# Linearised CCD: limits and scaling along Be, B⁺, C²⁺

## Linear system

I take real orbitals, a closed-shell determinant $|0\rangle$ of energy $E_0$, and orthonormal doubles $|\mu\rangle$ with Hamiltonian block $H_{DD}$. With $T_2|0\rangle=\sum_\mu t_\mu|\mu\rangle$, $v_\mu=\langle\mu|H|0\rangle$ and $A=H_{DD}-E_0$, coupled-cluster doubles (CCD) reads

$$v_\mu+(At)_\mu+\tfrac12\langle\mu|[[H,T_2],T_2]|0\rangle=0,\qquad E_{\rm corr}=v^Tt.$$

Dropping the quadratic term gives, for invertible $A$ with orthonormal eigenvectors $u_k$ and eigenvalues $\omega_k$,

$$At_*=-v,\qquad E_L=-v^TA^{-1}v=-\sum_k\frac{(u_k^Tv)^2}{\omega_k}.$$

A pole appears when an eigenvalue of $H_{DD}$ crosses $E_0$ with $u_k^Tv\ne0$.

The functional $J(t)=2v^Tt+t^TAt$ obeys $J(t_*+\delta)=E_L+\delta^TA\delta$. It is stationary at $t_*$, with an error quadratic in the amplitude error.

For noninteracting fragments with localised orbitals, $A$ is block diagonal and $v$ vanishes on interfragment doubles, so $E_L$ is extensive.

## Interaction strength

For canonical Hartree–Fock orbitals I scale the fluctuation potential by $\lambda$: $v\to\lambda v$, $A=D+\lambda W$, with $D$ the diagonal matrix of positive orbital-energy differences. Then

$$E_L=-\lambda^2\sum_{n\ge0}(-\lambda)^n\,v^T(D^{-1}W)^nD^{-1}v,$$

converging for $|\lambda|$ below the inverse spectral radius of $D^{-1}W$. By Brillouin's theorem the first-order wavefunction consists of doubles, so $n=0,1$ give the full second- and third-order Møller–Plesset energies; $n=2$ gives the linked doubles part of fourth order. For large $\lambda$ and invertible $W$,

$$E_L=-\lambda\,v^TW^{-1}v+v^TW^{-1}DW^{-1}v+O(1/\lambda).$$

## Coupling over gap

I now keep one double, with coupling $v>0$ and gap $A=\Delta>0$. Two energies leave one dimensionless parameter, $x=v/\Delta$. Here $E_L=-\Delta x^2$, while diagonalisation gives the correlation energy $E=\tfrac{\Delta}{2}(1-\sqrt{1+4x^2})$. Their ratio is

$$r(x)=\frac{E_L}{E}=\frac{1+\sqrt{1+4x^2}}{2}=\begin{cases}1+x^2-x^4+\dots,&x\ll1,\\ x+\frac12+\frac1{8x}+\dots,&x\gg1.\end{cases}$$

I place the crossover at $x=1/2$, the convergence radius set by the branch points $x=\pm i/2$. Since $r>1$, the minimum of $J$ lies below $E$ and is no upper bound. As $\Delta\to0$, $E\to-v$ while $E_L$ diverges.

The coupling over gap, $x$, alone fixes the ratio $r$, which I plot with its limiting forms $1+x^2$ and $x+\tfrac12$. The full ratio lies between the two, and the overshoot $r-1$ turns from quadratic to linear growth around $x=1/2$. The model of Be, B⁺ and C²⁺ derived below sits on the weak-coupling side, at $x$ = 0.244 and $r$ = 1.056.

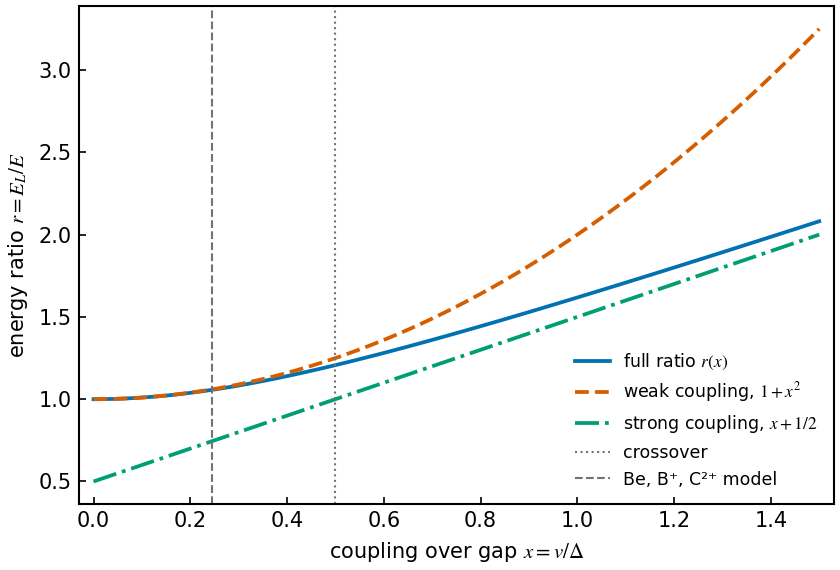

## Size

For $N$ noninteracting copies, doubles configuration interaction couples the reference to one symmetric combination with strength $\sqrt N\,v$. It therefore recovers the fraction $r(x)/r(\sqrt N x)$ of $NE$. This is $1-(N-1)x^2+\dots$ for $Nx^2\ll1$ and falls as $N^{-1/2}$ beyond $N_*=1/(4x^2)$. The linearised ratio stays $r(x)$.

## Nuclear charge

I assume a model with unscreened hydrogenic orbitals. Lengths scale as $1/Z$, one-electron energies as $Z^2$ and repulsion integrals as $Z$. In hartrees, $\Delta=cZ^2+aZ$ and $v=bZ$, so for $a,c>0$

$$E_L=-\frac{b^2Z}{cZ+a}\simeq\begin{cases}-\frac{b^2Z}{a}\left(1-\frac{cZ}{a}\right),&Z\ll a/c,\\ -\frac{b^2}{c}\left(1-\frac{a}{cZ}\right),&Z\gg a/c.\end{cases}$$

For $1s^22s^2\to1s^22p^2\,{}^1S$, degeneracy makes $c=0$, sending this crossover to infinity. With $F^k$ and $G^k$ the direct and exchange radial Slater integrals at $Z=1$, the Slater–Condon rules give

$$a=4(F^0_{1s2p}-F^0_{1s2s})-\tfrac23G^1_{1s2p}+2G^0_{1s2s}+F^0_{2p2p}+\tfrac25F^2_{2p2p}-F^0_{2s2s},$$

and $b=G^1_{2s2p}/\sqrt3$. Integration yields $a$ = 0.2078 and $b$ = 0.05074, hence these model energies in eV:

| System | $Z$ | $\Delta$ | $v$ | $E_L$ | $E$ |
|---|---|---|---|---|---|
| Be | 4 | 22.6 | 5.52 | −1.35 | −1.28 |
| B⁺ | 5 | 28.3 | 6.90 | −1.69 | −1.60 |
| C²⁺ | 6 | 33.9 | 8.28 | −2.02 | −1.91 |

All three share $x=b/a$ = 0.244, below the crossover, and $N_*$ = 4.19. Linearisation overshoots $|E|$ by 5.64%, against the leading estimate $x^2$ = 5.96%. Raising $Z$ widens the gap and the coupling in proportion, so the model's relative error stays fixed and its absolute error grows linearly.